\section{Bulk loss and the interstitial supersaturation from deactivation}

Let $S(x,t)=C_I(x,t)/C_I^*$ be the interstitial supersaturation at depth $x$ in a silicon half-space $x>0$, where $C_I^*$ is the equilibrium concentration. Antimony deactivates by forming complexes of $m$ Sb atoms around one vacancy. Each vacancy is made by ejecting a lattice atom, so that one interstitial is released per $m$ deactivated dopants. A thin boron marker lies below the antimony. If there is no bulk loss, the time integral of $S-1$ at the marker depends neither on the marker depth nor on the deactivation kinetics. This section drops the assumption of no bulk loss and derives the first correction.

\subsection{Where the assumption enters}

Let $N_d(x,t)$ be the deactivated concentration, with $N_d(x,0)=0$ and final value $N(x)$. The final profile is confined to $0<x<d$ and has areal dose and mean depth
\begin{equation}
Q=\int_0^d N\,dx,\qquad \bar x=\frac1Q\int_0^d xN\,dx .
\end{equation}
The diffusivity $D_I$ and $C_I^*$ are uniform and constant, the surface is perfectly absorbing for the excess, so that $S(0,t)=1$, and $S=1$ at the start. With a linear loss rate $k$ per excess interstitial,
\begin{equation}
C_I^*\frac{\partial S}{\partial t}=D_I C_I^*\frac{\partial^2 S}{\partial x^2}-kC_I^*(S-1)+\frac1m\frac{\partial N_d}{\partial t}.
\label{eq:transport}
\end{equation}
Define
\begin{equation}
A(x)=\int_0^\infty (S-1)\,dt .
\end{equation}
The anneal lasts until deactivation has stopped and the excess has decayed. The left side of Eq.~\eqref{eq:transport} then integrates to zero over time, and the source integrates to $N/m$, whatever path $N_d$ took:
\begin{equation}
\frac{d^2A}{dx^2}-\frac{A}{L^2}=-\frac{N(x)}{mD_IC_I^*},\qquad L=\sqrt{\frac{D_I}{k}},\qquad A(0)=0 .
\label{eq:integrated}
\end{equation}
No flux comes from infinite depth, so $A'\to0$ there.

The assumption $k=0$ removes the second term. Below the source $A''=0$, and the condition at depth makes $A$ constant. Multiplying Eq.~\eqref{eq:integrated} by $x$ and integrating from $0$ to $d$, with $A'(d)=0$ and $A(0)=0$, gives $-A(d)$ on the left. Hence
\begin{equation}
A_0=\frac{Q\bar x}{mD_IC_I^*}\qquad (x\ge d,\ k=0).
\label{eq:plateau}
\end{equation}
The plateau thus rests on a vanishing time-integrated flux below the source: every interstitial that diffuses down must come back and leave through the surface.

\subsection{The first correction}

For small $k$ one might try $A=A_0(x)+kA_1(x)$, where $A_0(x)$ is the loss-free solution. This requires $D_IA_1''=A_0(x)$. Below the source the right side is a positive constant, so $A_1'$ grows linearly with depth and cannot vanish at infinity. The correction therefore does not start with the first power of $k$, and Eq.~\eqref{eq:integrated} has to be solved before it is expanded.

For a unit source at $x'$, the solution that vanishes at the surface and decays at depth is $L\,e^{-x/L}\sinh(x'/L)$ for $x>x'$. Superposing the sources gives, below the antimony,
\begin{equation}
A(x)=A_0F(x),\qquad
F(x)=\frac{L}{\bar x}\,e^{-x/L}\left\langle\sinh\frac{x'}{L}\right\rangle ,
\label{eq:full}
\end{equation}
where $\langle f\rangle=Q^{-1}\int_0^d fN\,dx'$. Expansion in $1/L$ at fixed $x$ yields
\begin{equation}
F(x)=1-\frac{x}{L}+\frac{1}{L^2}\left(\frac{x^2}{2}+\frac{\langle x'^3\rangle}{6\bar x}\right)+O(L^{-3}).
\label{eq:expansion}
\end{equation}
The first correction is
\begin{equation}
\frac{A(x)-A_0}{A_0}\simeq-\frac{x}{L}=-x\sqrt{\frac{k}{D_I}} .
\label{eq:first}
\end{equation}
It contains the depth of the marker, not that of the source, and it grows as the square root of the loss rate. Since $\sinh u\ge u$ for $u\ge0$ and $e^{-u}\ge1-u$, Eq.~\eqref{eq:full} also gives $1-F\le x/L$. The first-order term is thus an upper bound on the fractional reduction.

The interstitial budget explains the factor $x$. The time-integrated flux out through the surface is
\begin{equation}
D_IC_I^*A'(0)=\frac Qm\left\langle e^{-x'/L}\right\rangle
\simeq\frac Qm\left(1-\frac{\bar x}{L}\right).
\end{equation}
A fraction $\bar x/L$ of the ejected interstitials is lost in the bulk, to first order. This lowers the slope $A'$ by $Q\bar x/(mD_IC_I^*L)=A_0/L$ at every fixed depth, and the deficit accumulated from the surface to $x$ is $xA_0/L$. The fractional change at the marker exceeds the fraction of interstitials lost by the factor $x/\bar x$.

The independence of kinetics survives, because the loss is linear and $k$ is constant. The independence of marker depth does not.

\subsection{Size at a buried boron marker}

Take a model system at $800\,^\circ\mathrm{C}$. The antimony deactivates uniformly from the surface to an assumed depth $d=100$~nm, so $\bar x=d/2$, with an assumed dose $Q=10^{13}\ \mathrm{cm^{-2}}$ and an assumed $m=2$. The marker lies at an assumed depth $x_m=300$~nm and does not itself absorb interstitials. With an assumed product $D_IC_I^*=1000\ \mathrm{cm^{-1}\,s^{-1}}$, Eq.~\eqref{eq:plateau} gives $A_0=25000$~s.

For the loss, let spherical sinks of radius $r_s$ and density $N_s$ fill the half-space, each holding $C_I=C_I^*$ at its surface. They are dilute enough to capture independently, and capture is quasi-steady. Around a sink in a surrounding concentration $C$, the steady profile is $C-(C-C_I^*)r_s/r$, and the inflow is $4\pi r_sD_I(C-C_I^*)$. Therefore
\begin{equation}
k=4\pi r_sD_IN_s,\qquad L=\frac{1}{\sqrt{4\pi r_sN_s}} .
\label{eq:sinks}
\end{equation}
The diffusivity cancels from $L$, so the relative correction requires neither $D_I$ nor $C_I^*$. For the uniform source,
\begin{equation}
F(x_m)=\frac{2L^2}{d^2}\left(\cosh\frac dL-1\right)e^{-x_m/L}.
\label{eq:box}
\end{equation}
With an assumed $r_s=0.5$~nm, three assumed sink densities give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N_s$ ($\mathrm{cm^{-3}}$) & $L$ (nm) & $x_m/L$ (\%) & $1-F(x_m)$ (\%) & $A(x_m)$ (s)\\
\hline
$10^{13}$ & $3990$ & $7.52$ & $7.24$ & $2.32 \times 10^{4}$\\
$10^{14}$ & $1260$ & $23.8$ & $21.1$ & $1.97 \times 10^{4}$\\
$10^{15}$ & $399$ & $75.2$ & $52.6$ & $1.18 \times 10^{4}$\\
\hline
\end{tabular}
\end{center}

At the middle density the first correction lowers the integral by $23.8\,\%$, while the bulk takes $3.86\,\%$ of the ejected interstitials. A small loss in the budget is therefore a larger one at the marker. Requiring the first correction to stay below a chosen tolerance $\varepsilon$ gives
\begin{equation}
N_s<\frac{\varepsilon^2}{4\pi r_sx_m^2},
\end{equation}
which is $1.77 \times 10^{13}\ \mathrm{cm^{-3}}$ for $\varepsilon=10\,\%$ in this model.

The expansion of the full solution, Eq.~\eqref{eq:full}, to the first correction, Eq.~\eqref{eq:first}, is illustrated by plotting the fractional reduction at the marker and its first-order term against $N_s$, together with the fraction of ejected interstitials lost in the bulk, for $x_m=300$~nm, $d=100$~nm and $r_s=0.5$~nm. The first-order term grows as $\sqrt{N_s}$ and merges with the full reduction at low sink density, but increasingly overestimates it as the sinks become denser. The fraction lost in the bulk stays well below the reduction at the marker over the whole range.

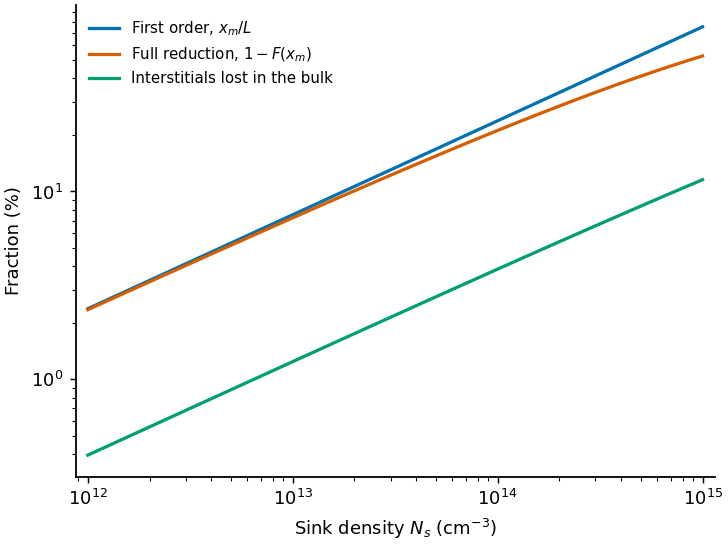

If the boron diffusivity follows $D_B=D_B^*S(x_m,t)$, with $D_B^*$ its equilibrium value, the marker's excess $\int(D_B-D_B^*)\,dt$ equals $D_B^*A(x_m)$. It falls by the same fraction as $A$. Reading $Q/m$ from it with Eq.~\eqref{eq:plateau} then returns $F(x_m)Q/m$, an underestimate. Two markers at depths $x_1<x_2$ below the source reveal the loss, since Eq.~\eqref{eq:full} gives
\begin{equation}
L=\frac{x_2-x_1}{\ln[A(x_1)/A(x_2)]} .
\end{equation}
With $L$ and the source profile known, division by $F$ restores the ejected dose.